# The Laplace-transformed opposite-spin MP2 gradient

## The energy and its derivative

Take a closed-shell restricted Hartree–Fock (RHF) reference with real orthonormal orbitals, and correlate all electrons. The indices $i,j,k$ label occupied spatial orbitals, $a,b,c$ virtual ones, and $p,r,s,u$ orbitals of either kind. Every virtual orbital energy is taken to lie above every occupied one, so that

$$D_{iajb}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j>0 .$$

Two-electron integrals are in Mulliken notation. The resolution of the identity (RI), with auxiliary functions $P,Q$ and a positive definite metric $J_{PQ}=(P|Q)$, replaces $(ia|jb)$ by

$$K_{iajb}=\sum_P B^P_{ia}B^P_{jb},\qquad B^P_{pr}=\sum_Q (pr|Q)\,(\mathbf J^{-1/2})_{QP}. \tag{1}$$

The scaled opposite-spin second-order Møller–Plesset (SOS-MP2) correlation energy is $-c_{\rm os}\sum K_{iajb}^2/D_{iajb}$, with $c_{\rm os}$ = 1.3. For positive $D$ we have $1/D=\int_0^\infty e^{-Dt}\,dt$. A quadrature with nodes $t_q>0$ and weights $w_q$ replaces this integral by a sum $f(D)$ and defines the energy to be differentiated:

$$E=-c_{\rm os}\sum_{iajb}K_{iajb}^2\,f(D_{iajb}),\qquad f(D)=\sum_q w_q\,e^{-t_qD}. \tag{2}$$

Nodes and weights have the dimension of inverse energy and are held fixed. Equation (2) refers to canonical orbitals.

Let $x$ be a nuclear displacement, and let a superscript $x$ denote the total derivative at $x=0$. Choose a frame of orthonormal orbitals $\phi_p(x)$, continuously differentiable in $x$, whose occupied members span the RHF occupied space at each $x$. The frame is canonical at $x=0$ and need not be so elsewhere. In it the Fock matrix consists of two symmetric blocks, $\mathbf F_{oo}(x)$ and $\mathbf F_{vv}(x)$, with $F_{ai}(x)=0$. The derivatives $F^x_{pr}$ and $B^{P,x}_{ia}$ refer to this frame.

The result to be derived is

$$E^x=\sum_{ik}\gamma_{ik}F^x_{ik}+\sum_{ac}\gamma_{ac}F^x_{ac}+\sum_{Pia}\Gamma^P_{ia}B^{P,x}_{ia}. \tag{3}$$

Its coefficients are built from the following intermediates, one set for each node:

$$\begin{aligned}
X^q_{PQ}&=\sum_{ia}B^P_{ia}\,e^{-t_q(\varepsilon_a-\varepsilon_i)}B^Q_{ia}, &
Y^{qP}_{ia}&=\sum_Q X^q_{PQ}B^Q_{ia},\\
M^q_{ik}&=\sum_{Pa}B^P_{ia}\,e^{-t_q\varepsilon_a}\,Y^{qP}_{ka}, &
M^q_{ac}&=\sum_{Pi}B^P_{ia}\,e^{t_q\varepsilon_i}\,Y^{qP}_{ic}.
\end{aligned} \tag{4}$$

The occupied, virtual and three-index densities are

$$\begin{aligned}
\gamma_{ik}&=-2c_{\rm os}\sum_q w_q\,g_{t_q}(\varepsilon_i,\varepsilon_k)\,M^q_{ik},\\
\gamma_{ac}&=-2c_{\rm os}\sum_q w_q\,g_{-t_q}(\varepsilon_a,\varepsilon_c)\,M^q_{ac},\\
\Gamma^P_{ia}&=-4c_{\rm os}\sum_q w_q\,e^{-t_q(\varepsilon_a-\varepsilon_i)}\,Y^{qP}_{ia},
\end{aligned} \tag{5}$$

where $g$ is the divided difference of the exponential:

$$g_\tau(\varepsilon,\varepsilon')=\frac{e^{\tau\varepsilon}-e^{\tau\varepsilon'}}{\varepsilon-\varepsilon'},\qquad g_\tau(\varepsilon,\varepsilon)=\tau e^{\tau\varepsilon}. \tag{6}$$

The occupied block takes $\tau=+t_q$ and the virtual block $\tau=-t_q$. At a virtual degeneracy the factor is therefore $-t_qe^{-t_q\varepsilon_a}$.

## First derivation: differentiating the matrix exponential

### An invariant form of the energy

Regard $\mathbf B^P$ as a matrix with occupied rows and virtual columns, and define

$$\mathbf O_q=e^{t_q\mathbf F_{oo}},\qquad \mathbf V_q=e^{-t_q\mathbf F_{vv}} .$$

We claim that in any frame

$$E=-c_{\rm os}\sum_q w_q\sum_{PQ}\big(X^q_{PQ}\big)^2,\qquad X^q_{PQ}=\operatorname{tr}\big(\mathbf B^{P\,\mathsf T}\mathbf O_q\mathbf B^Q\mathbf V_q\big). \tag{7}$$

In canonical orbitals both exponentials are diagonal, and the trace reduces to the $X^q_{PQ}$ of Eq. (4). Squaring it and summing over $P$ and $Q$ produces two copies of the RI sum (1), multiplied by $e^{-t_qD_{iajb}}$. Thus Eq. (7) equals Eq. (2) in canonical orbitals.

Now rotate the two spaces by orthogonal matrices $\mathbf R_o$ and $\mathbf R_v$. Then $\mathbf B^P$ becomes $\mathbf R_o^{\mathsf T}\mathbf B^P\mathbf R_v$. Term by term in their power series, $\mathbf O_q$ becomes $\mathbf R_o^{\mathsf T}\mathbf O_q\mathbf R_o$ and $\mathbf V_q$ becomes $\mathbf R_v^{\mathsf T}\mathbf V_q\mathbf R_v$. The rotations cancel inside the trace. At each $x$ some such rotation connects the frame to canonical orbitals, so Eq. (7) holds in the frame, however that rotation depends on $x$.

### The derivative of an exponential

Let $\mathbf F$ be either block and put $\mathbf W(\tau)=e^{\tau\mathbf F}$. This matrix satisfies $\partial_\tau\mathbf W=\mathbf F\mathbf W$ with $\mathbf W(0)=\mathbf 1$. The exponential series and its derivatives converge uniformly on bounded sets, so the derivatives with respect to $\tau$ and $x$ commute:

$$\partial_\tau\mathbf W^x=\mathbf F\mathbf W^x+\mathbf F^x\mathbf W,\qquad \mathbf W^x(0)=\mathbf 0 .$$

Multiplication from the left by $e^{-\tau\mathbf F}$ turns this into

$$\partial_\tau\big(e^{-\tau\mathbf F}\mathbf W^x\big)=e^{-\tau\mathbf F}\,\mathbf F^x\,e^{\tau\mathbf F}.$$

Integration from $0$ to $\tau$ gives Duhamel's formula, valid for either sign of $\tau$:

$$\big(e^{\tau\mathbf F}\big)^x=\int_0^\tau e^{(\tau-\sigma)\mathbf F}\,\mathbf F^x\,e^{\sigma\mathbf F}\,d\sigma . \tag{8}$$

At $x=0$ the block $\mathbf F$ is diagonal, and each matrix element becomes a scalar integral:

$$\big(e^{\tau\mathbf F}\big)^x_{pr}=F^x_{pr}\int_0^\tau e^{(\tau-\sigma)\varepsilon_p+\sigma\varepsilon_r}\,d\sigma=F^x_{pr}\,g_\tau(\varepsilon_p,\varepsilon_r). \tag{9}$$

For unequal energies the integral is the quotient in Eq. (6). For equal energies the integrand is constant and the integral is $\tau e^{\tau\varepsilon_p}$. The same integral thus covers diagonal elements, degenerate pairs and nondegenerate pairs.

### Assembling the densities

Differentiation of Eq. (7) gives

$$E^x=-2c_{\rm os}\sum_q w_q\sum_{PQ}X^q_{PQ}\,X^{q,x}_{PQ}.$$

The product rule yields four terms in $X^{q,x}_{PQ}$. Since $\mathbf O_q$ and $\mathbf V_q$ are symmetric, so is $X^q_{PQ}$, and the two terms containing a derivative of $\mathbf B$ contribute equally. With the node label suppressed and $\mathbf Y^P=\sum_QX_{PQ}\mathbf B^Q$,

$$\begin{aligned}
\sum_{PQ}X_{PQ}X^x_{PQ}=\sum_P\Big[&\operatorname{tr}\big(\mathbf B^{P\,\mathsf T}\mathbf O^x\mathbf Y^P\mathbf V\big)+\operatorname{tr}\big(\mathbf B^{P\,\mathsf T}\mathbf O\mathbf Y^P\mathbf V^x\big)\\
&+2\operatorname{tr}\big((\mathbf B^{P,x})^{\mathsf T}\mathbf O\mathbf Y^P\mathbf V\big)\Big].
\end{aligned} \tag{10}$$

At $x=0$ the first two traces, summed over $P$, are $\sum_{ik}O^x_{ik}M_{ik}$ and $\sum_{ac}V^x_{ac}M_{ac}$. Insert Eq. (9) with $\tau=t_q$ in the first and $\tau=-t_q$ in the second. The coefficients of $F^x_{ik}$ and $F^x_{ac}$ in $E^x$ are then the $\gamma_{ik}$ and $\gamma_{ac}$ of Eq. (5). The third trace gives $\Gamma^P_{ia}$, which completes the derivation of Eq. (3).

### Absence of poles

A common shift of all orbital energies multiplies $\mathbf O_q$ and $\mathbf V_q$ by reciprocal factors and leaves the energy and the densities unchanged. We may therefore put the energy zero in the gap, so that $\varepsilon_i<0<\varepsilon_a$. The integrand in Eq. (9) then lies between zero and one in both blocks, and

$$0<g_{t_q}(\varepsilon_i,\varepsilon_k)\le t_q,\qquad -t_q\le g_{-t_q}(\varepsilon_a,\varepsilon_c)<0 .$$

These bounds do not depend on the level spacings within a block, so the densities have no poles at degeneracies. Taking out the mean energy gives a form without a difference of nearly equal exponentials:

$$g_\tau(\varepsilon,\varepsilon')=\tau\,e^{\tau(\varepsilon+\varepsilon')/2}\,\frac{\sinh\xi}{\xi},\qquad \xi=\tfrac12\tau(\varepsilon-\varepsilon').$$

The diagonal elements of Eq. (5) also give the sum rule

$$\sum_a\gamma_{aa}=-\sum_i\gamma_{ii}=2c_{\rm os}\sum_q w_qt_q\sum_{PQ}\big(X^q_{PQ}\big)^2 .$$

The correlation density therefore has zero trace and conserves the number of electrons.

## Second derivation: perturbation theory of the canonical orbitals

### Response of levels and orbitals

This route differentiates Eq. (2) directly and treats $f$ as an arbitrary continuously differentiable function of a positive scalar. Suppose first that the levels within each block are distinct. The canonical orbitals are $\psi_p(x)=\sum_r\phi_r(x)R_{rp}(x)$, where $\mathbf R$ is orthogonal, block diagonal and differentiable, with $\mathbf R(0)=\mathbf 1$. Orthogonality makes $\boldsymbol\kappa=\mathbf R^x$ antisymmetric.

Differentiate the eigenvalue equation $\mathbf F\mathbf R=\mathbf R\boldsymbol\varepsilon$, in which $\boldsymbol\varepsilon$ is the diagonal matrix of orbital energies. Its diagonal and off-diagonal elements within a block give

$$\varepsilon_p^x=F^x_{pp},\qquad (\varepsilon_p-\varepsilon_r)\,\kappa_{rp}=F^x_{rp}\quad(r\ne p). \tag{11}$$

The integrals over canonical orbitals change through the frame derivative $K^x_{iajb}$ and through the rotation of each of their four indices:

$$\frac{dK_{iajb}}{dx}=K^x_{iajb}+\sum_k\big(\kappa_{ki}K_{kajb}+\kappa_{kj}K_{iakb}\big)+\sum_c\big(\kappa_{ca}K_{icjb}+\kappa_{cb}K_{iajc}\big).$$

Both $K$ and $D$ are symmetric under exchange of the pairs $ia$ and $jb$. The terms belonging to $j$ and $b$ therefore double those belonging to $i$ and $a$:

$$\begin{aligned}
E^x=-2c_{\rm os}\sum_{iajb}\Big\{&Kf(D)\Big[K^x+2\sum_k\kappa_{ki}K_{kajb}+2\sum_c\kappa_{ca}K_{icjb}\Big]\\
&+K^2f'(D)\big(F^x_{aa}-F^x_{ii}\big)\Big\}.
\end{aligned} \tag{12}$$

Here $K$ and $D$ without indices carry the indices $iajb$.

### Cancellation of the poles

By Eq. (11), the occupied rotations contribute

$$\sum_{i\ne k}\Pi_{ik},\qquad \Pi_{ik}=-4c_{\rm os}\,\frac{F^x_{ik}}{\varepsilon_i-\varepsilon_k}\sum_{ajb}K_{iajb}K_{kajb}\,f(D_{iajb}). \tag{13}$$

A single $\Pi_{ik}$ has the level spacing in its denominator. The product $F^x_{ik}K_{iajb}K_{kajb}$ is symmetric in $i$ and $k$, whereas the denominator is antisymmetric. Averaging $\Pi_{ik}$ with $\Pi_{ki}$ therefore replaces $f(D_{iajb})$ by $\tfrac12[f(D_{iajb})-f(D_{kajb})]$.

Introduce the divided difference

$$f[D,D']=\frac{f(D)-f(D')}{D-D'},\qquad f[D,D]=f'(D).$$

Because $D_{iajb}-D_{kajb}=-(\varepsilon_i-\varepsilon_k)$, the averaged term contains $-f[D_{iajb},D_{kajb}]$. The term in Eq. (12) proportional to $F^x_{ii}$ is the missing member $i=k$ of the same sum. The virtual rotations are averaged likewise, but now $D_{iajb}-D_{icjb}=+(\varepsilon_a-\varepsilon_c)$, and the sign is opposite. Finally, inserting Eq. (1) in $K^x$ gives two equal terms in $B^{P,x}$. Equation (12) takes the form of Eq. (3), with

$$\begin{aligned}
\gamma_{ik}&=2c_{\rm os}\sum_{ajb}K_{iajb}K_{kajb}\,f[D_{iajb},D_{kajb}],\\
\gamma_{ac}&=-2c_{\rm os}\sum_{ijb}K_{iajb}K_{icjb}\,f[D_{iajb},D_{icjb}],\\
\Gamma^P_{ia}&=-4c_{\rm os}\sum_{jb}K_{iajb}\,f(D_{iajb})\,B^P_{jb}.
\end{aligned} \tag{14}$$

By the mean value theorem, $f[D,D']$ equals $f'$ at some point between $D$ and $D'$. It remains finite as two levels approach each other.

### Degenerate levels

If levels coincide at $x=0$, assume that the Fock blocks are real analytic in $x$. Rellich's theorem for symmetric matrices depending analytically on one real parameter then supplies analytic eigenvalues and orthonormal eigenvectors. Take their values at $x=0$ as the reference orbitals, so that $\boldsymbol\kappa$ is finite and Eq. (11) holds.

For a degenerate pair $i\ne k$, Eq. (11) gives $F^x_{ik}=0$. The rotation of this pair contributes to Eq. (12) in proportion to $\kappa_{ki}[f(D_{iajb})-f(D_{kajb})]$, which vanishes as well. The same holds for virtual pairs, so Eqs. (3) and (14) are valid in this adapted basis.

A constant rotation within a degenerate set leaves every $D$ unchanged. Under it, the $\gamma$ of Eq. (14) transforms like $F^x$, and $\Gamma^P$ transforms like $B^{P,x}$. Their contractions are invariant, so the result holds in every canonical basis.

### Factorisation

Now specialise $f$ to the exponential sum of Eq. (2). The exponential factors common to the two arguments come out of the divided differences:

$$\begin{aligned}
f[D_{iajb},D_{kajb}]&=-\sum_q w_q\,e^{-t_q\varepsilon_a}\,e^{-t_q(\varepsilon_b-\varepsilon_j)}\,g_{t_q}(\varepsilon_i,\varepsilon_k),\\
f[D_{iajb},D_{icjb}]&=\sum_q w_q\,e^{t_q\varepsilon_i}\,e^{-t_q(\varepsilon_b-\varepsilon_j)}\,g_{-t_q}(\varepsilon_a,\varepsilon_c).
\end{aligned} \tag{15}$$

The sum over $j$ and $b$ can be done first. By Eqs. (1) and (4),

$$\sum_{jb}K_{iajb}\,e^{-t_q(\varepsilon_b-\varepsilon_j)}B^P_{jb}=Y^{qP}_{ia},\qquad
\sum_{jb}K_{iajb}K_{kcjb}\,e^{-t_q(\varepsilon_b-\varepsilon_j)}=\sum_PB^P_{ia}Y^{qP}_{kc}.$$

The first identity turns the third line of Eq. (14) into the third line of Eq. (5). The second, with $c=a$ or with $k=i$, produces $M^q_{ik}$ or $M^q_{ac}$ and hence the other two lines. Equations (3) to (5) have been recovered without differentiating a matrix function.

## Orbital response and cost

The total derivatives in Eq. (3) include the change of the orbital coefficients, which we write as $C^x_{\mu p}=\sum_sC_{\mu s}U_{sp}$ for atomic orbitals $\mu$. Let a superscript $(x)$ denote a derivative at fixed coefficients. With the overlap matrix $S$, orthonormality requires $U_{pr}+U_{rp}+S^{(x)}_{pr}=0$. The frame is free within each block, so we choose $U_{ik}=-\tfrac12S^{(x)}_{ik}$ and $U_{ac}=-\tfrac12S^{(x)}_{ac}$. The elements $U_{ai}$ remain to be determined.

Define $A_{pr,su}=4(pr|su)-(ps|ru)-(pu|rs)$ with the integrals of the RHF calculation. Then

$$\begin{aligned}
F^x_{pr}&=F^{(x)}_{pr}+\varepsilon_pU_{pr}+\varepsilon_rU_{rp}+\sum_{sk}A_{pr,sk}U_{sk},\\
B^{P,x}_{ia}&=B^{P,(x)}_{ia}+\sum_s\big(U_{si}B^P_{sa}+U_{sa}B^P_{is}\big).
\end{aligned}$$

Set $\gamma_{ia}=\gamma_{ai}=0$. The terms of Eq. (3) containing $U$ add up to $\sum_{sp}G_{sp}U_{sp}$, where

$$\begin{aligned}
G_{sk}&=2\varepsilon_s\gamma_{sk}+\sum_{pr}\gamma_{pr}A_{pr,sk}+\sum_{Pa}B^P_{sa}\Gamma^P_{ka},\\
G_{sa}&=2\varepsilon_s\gamma_{sa}+\sum_{Pi}B^P_{is}\Gamma^P_{ia}.
\end{aligned}$$

The condition $F^x_{ai}=0$ reads $\sum_{bj}H_{ai,bj}U_{bj}=-d_{ai}$, with

$$H_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+A_{ai,bj},\qquad
d_{ai}=F^{(x)}_{ai}-\varepsilon_iS^{(x)}_{ai}-\tfrac12\sum_{jk}A_{ai,jk}S^{(x)}_{jk}.$$

The matrix $H$ is symmetric, and we assume that it is nonsingular. One solution of $\sum_{bj}H_{ai,bj}z_{bj}=G_{ia}-G_{ai}$ then eliminates $U_{ai}$ for all displacements at once:

$$\begin{aligned}
E^x={}&\sum_{pr}\gamma_{pr}F^{(x)}_{pr}+\sum_{Pia}\Gamma^P_{ia}B^{P,(x)}_{ia}+\sum_{ai}z_{ai}d_{ai}\\
&-\sum_{ia}G_{ia}S^{(x)}_{ia}-\tfrac12\sum_{ik}G_{ik}S^{(x)}_{ik}-\tfrac12\sum_{ac}G_{ac}S^{(x)}_{ac}.
\end{aligned} \tag{16}$$

Adding the RHF gradient gives the total SOS-MP2 gradient.

For the second term, read $B^P_{ia}$, $\Gamma^P_{ia}$ and $\Omega^P_{ia}=(ia|P)$ as matrices with rows $ia$ and columns $P$. The product $\boldsymbol\Gamma^{\mathsf T}\mathbf B=-4c_{\rm os}\sum_qw_q(\mathbf X^q)^2$ is symmetric, so the antisymmetric part of $\mathbf J^{1/2}(\mathbf J^{-1/2})^x$ drops out. The symmetric part follows by differentiating $\mathbf J^{-1/2}\mathbf J\mathbf J^{-1/2}=\mathbf 1$. In Eq. (16) we may thus replace $\mathbf B^{(x)}$ by

$$\boldsymbol\Omega^{(x)}\mathbf J^{-1/2}-\tfrac12\,\mathbf B\,\mathbf J^{-1/2}\mathbf J^x\mathbf J^{-1/2}.$$

Let there be $o$ occupied orbitals, $v$ virtual orbitals and $m$ auxiliary functions, each number growing linearly with the number of atoms $N$. The four contractions of Eq. (4) take $ovm^2$, $ovm^2$, $o^2vm$ and $ov^{2}m$ multiplications per node, to leading order. Doubling $o$, $v$ and $m$ multiplies this work by $2^4$. The array $K_{iajb}$, whose construction takes $o^{2}v^{2}m$ multiplications and would grow by a factor of $2^5$, is not formed.

The transformations of three-index quantities also cost $O(N^4)$. Each contraction of $\gamma$ or $z$ with $A$ is a Fock-matrix build over $O(N^4)$ atomic-orbital integrals. Each such integral depends on at most four nuclei, so the derivative integrals for all displacements together number $O(N^4)$. At a fixed number of nodes and of iterations for $z$, the whole gradient therefore costs $O(N^4)$.

## A model silane chain

Model the Si–Si–Si backbone of a linear silane by one bonding and one antibonding orbital on each of its two bonds, and let $x$ stretch the first bond. In this local frame prescribe

$$\mathbf F_{oo}=\begin{pmatrix}\varepsilon_o+k_ox&-\beta_o\\-\beta_o&\varepsilon_o\end{pmatrix},\qquad
\mathbf F_{vv}=\begin{pmatrix}\varepsilon_v-k_vx&-\beta_v\\-\beta_v&\varepsilon_v\end{pmatrix},$$

$$\mathbf B^1=b_1(1+\chi x)\begin{pmatrix}1&\eta\\0&0\end{pmatrix},\qquad
\mathbf B^2=b_2\begin{pmatrix}0&0\\\eta&1\end{pmatrix}.$$

All parameters are assumed, and the results belong to the model:

- The levels are $\varepsilon_o$ = −10 eV and $\varepsilon_v$ = 2 eV.
- The couplings are $\beta_v$ = 0.5 eV and $\beta_o$ = 1 eV, 0.01 eV or zero.
- The RI factors have $b_1^2$ = 2 eV, $b_2^2$ = 1 eV and $\eta$ = 0.2.
- The slopes are $k_o$ = 2 eV/Å, $k_v$ = 3 eV/Å and $\chi$ = 0.1 Å⁻¹. They stand for total derivatives, so Eq. (3) applies directly.

Use the two-point Gauss–Laguerre rule scaled to $D_0=2(\varepsilon_v-\varepsilon_o)$ = 24 eV:

$$t_{1,2}=\frac{2\mp\sqrt2}{D_0},\qquad w_{1,2}=\frac{2\pm\sqrt2}{4D_0}\,e^{D_0t_{1,2}} .$$

At $x=0$ the vectors $(1,1)/\sqrt2$ and $(1,-1)/\sqrt2$, numbered 1 and 2, diagonalise both blocks. In this basis the occupied levels are $\varepsilon_o\mp\beta_o$, every $F^x_{ik}$ equals $k_o/2$, and every $F^x_{ac}$ equals $-k_v/2$. The table lists the parts of Eq. (3), a central difference of Eq. (7) with a step of 0.0001 Å, and the two terms of Eq. (13). All entries are in meV/Å.

| Quantity | $\beta_o$ = 1 eV | $\beta_o$ = 0.01 eV | $\beta_o=0$ |
|---|---|---|---|
| Occupied block, diagonal | -25.58 | -25.27 | -25.27 |
| Occupied block, off-diagonal | -15.27 | -15.16 | -15.16 |
| Virtual block | -59.23 | -58.54 | -58.54 |
| RI factors | -95.71 | -95.34 | -95.34 |
| Sum, $E^x$ | -195.80 | -194.31 | -194.31 |
| Central difference | -195.80 | -194.31 | -194.31 |
| $\Pi_{12}$ | 171.77 | 17868.12 | undefined |
| $\Pi_{21}$ | -187.04 | -17883.28 | undefined |

The terms $\Pi_{12}$ and $\Pi_{21}$ grow in magnitude as the splitting closes, while their sum equals the finite off-diagonal entry. At $\beta_o=0$ that entry is 7.8 percent of the gradient. It is the contribution $2\gamma_{12}F^x_{12}$ of the degenerate occupied pair to Eq. (3), evaluated with the limiting value of $g$.

The coupling $\beta_o$, half the splitting of the occupied levels, is varied in the figure, which shows the magnitudes of $\Pi_{12}$, $\Pi_{21}$, their sum and $E^x$ with all other parameters and the quadrature held fixed. The two terms have opposite signs and diverge as $1/\beta_o$, so that at small splittings each far exceeds the whole gradient. Their sum hardly changes and tends to -15.16 meV/Å, the value given by Eq. (5) at the degeneracy.

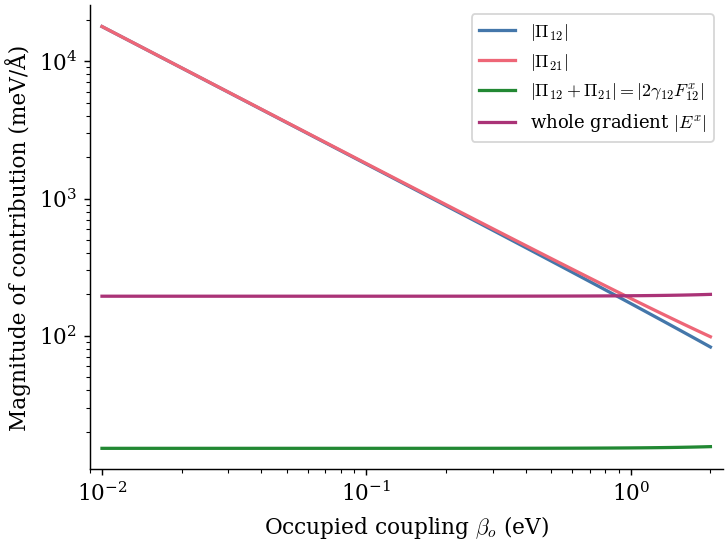

## What each route assumes

**Shared premises.** Both routes use a real closed-shell RHF reference with all electrons correlated, a positive gap between occupied and virtual levels, and a positive definite RI metric. The gap makes the Laplace integral converge. Equation (16) needs, in addition, a nonsingular $H$.

Both routes differentiate the quadrature energy (2) at fixed nodes and weights. If these depend on $x$, the chain rule adds

$$-c_{\rm os}\sum_{iajb}K_{iajb}^2\sum_q\big(w_q^x-w_qt_q^xD_{iajb}\big)e^{-t_qD_{iajb}} .$$

**The matrix-exponential route** assumes the exponential form of $f$ from its first step, because Eq. (7) rests on splitting $e^{-tD}$ into one factor for each orbital index. It requires continuously differentiable Fock blocks and RI factors. It places no condition on the spacings within a block or on the smoothness of the eigenvectors.

**The canonical route** assumes differentiable eigenvectors, secured here by distinct levels or by analytic dependence on $x$. This is a stronger requirement. The block

$$x^3\begin{pmatrix}\cos(2/x)&\sin(2/x)\\ \sin(2/x)&-\cos(2/x)\end{pmatrix},$$

continued by zero at $x=0$, is continuously differentiable, so Eq. (8) applies to it. Its eigenvector $(\cos(1/x),\sin(1/x))$ has no limit at $x=0$, so Eq. (11) does not.

In return, the canonical route reaches Eq. (14) for any continuously differentiable $f$; the exponential sum enters at Eq. (15), where together with RI it yields the $N^4$ cost. For $f=1/D$ the divided difference is $-1/(DD')$. With $T_{iajb}=K_{iajb}/D_{iajb}$, Eq. (14) then gives the densities without quadrature:

$$\gamma_{ik}=-2c_{\rm os}\sum_{ajb}T_{iajb}T_{kajb},\qquad \gamma_{ac}=2c_{\rm os}\sum_{ijb}T_{iajb}T_{icjb}.$$

For the model with $\beta_o$ = 1 eV, this choice of $f$ gives $E$ = -299.175 meV and $E^x$ = -195.830 meV/Å. The two-point rule gives -299.170 meV and -195.800 meV/Å.

Equations (2) and (14) are linear in $f$, so they also bound the quadrature errors. Put $\rho(D)=f(D)-1/D$ and take maxima over the interval spanned by the denominators. The mean value theorem gives

$$|\Delta E|\le c_{\rm os}\max|\rho|\sum_{iajb}K_{iajb}^2,\qquad
|\Delta\gamma_{ik}|\le2c_{\rm os}\max|\rho'|\sum_{ajb}\big|K_{iajb}K_{kajb}\big| ,$$

and the corresponding bound for $\gamma_{ac}$. The error of the energy is thus bounded through the quadrature residual, and the errors of the occupied and virtual densities through its slope.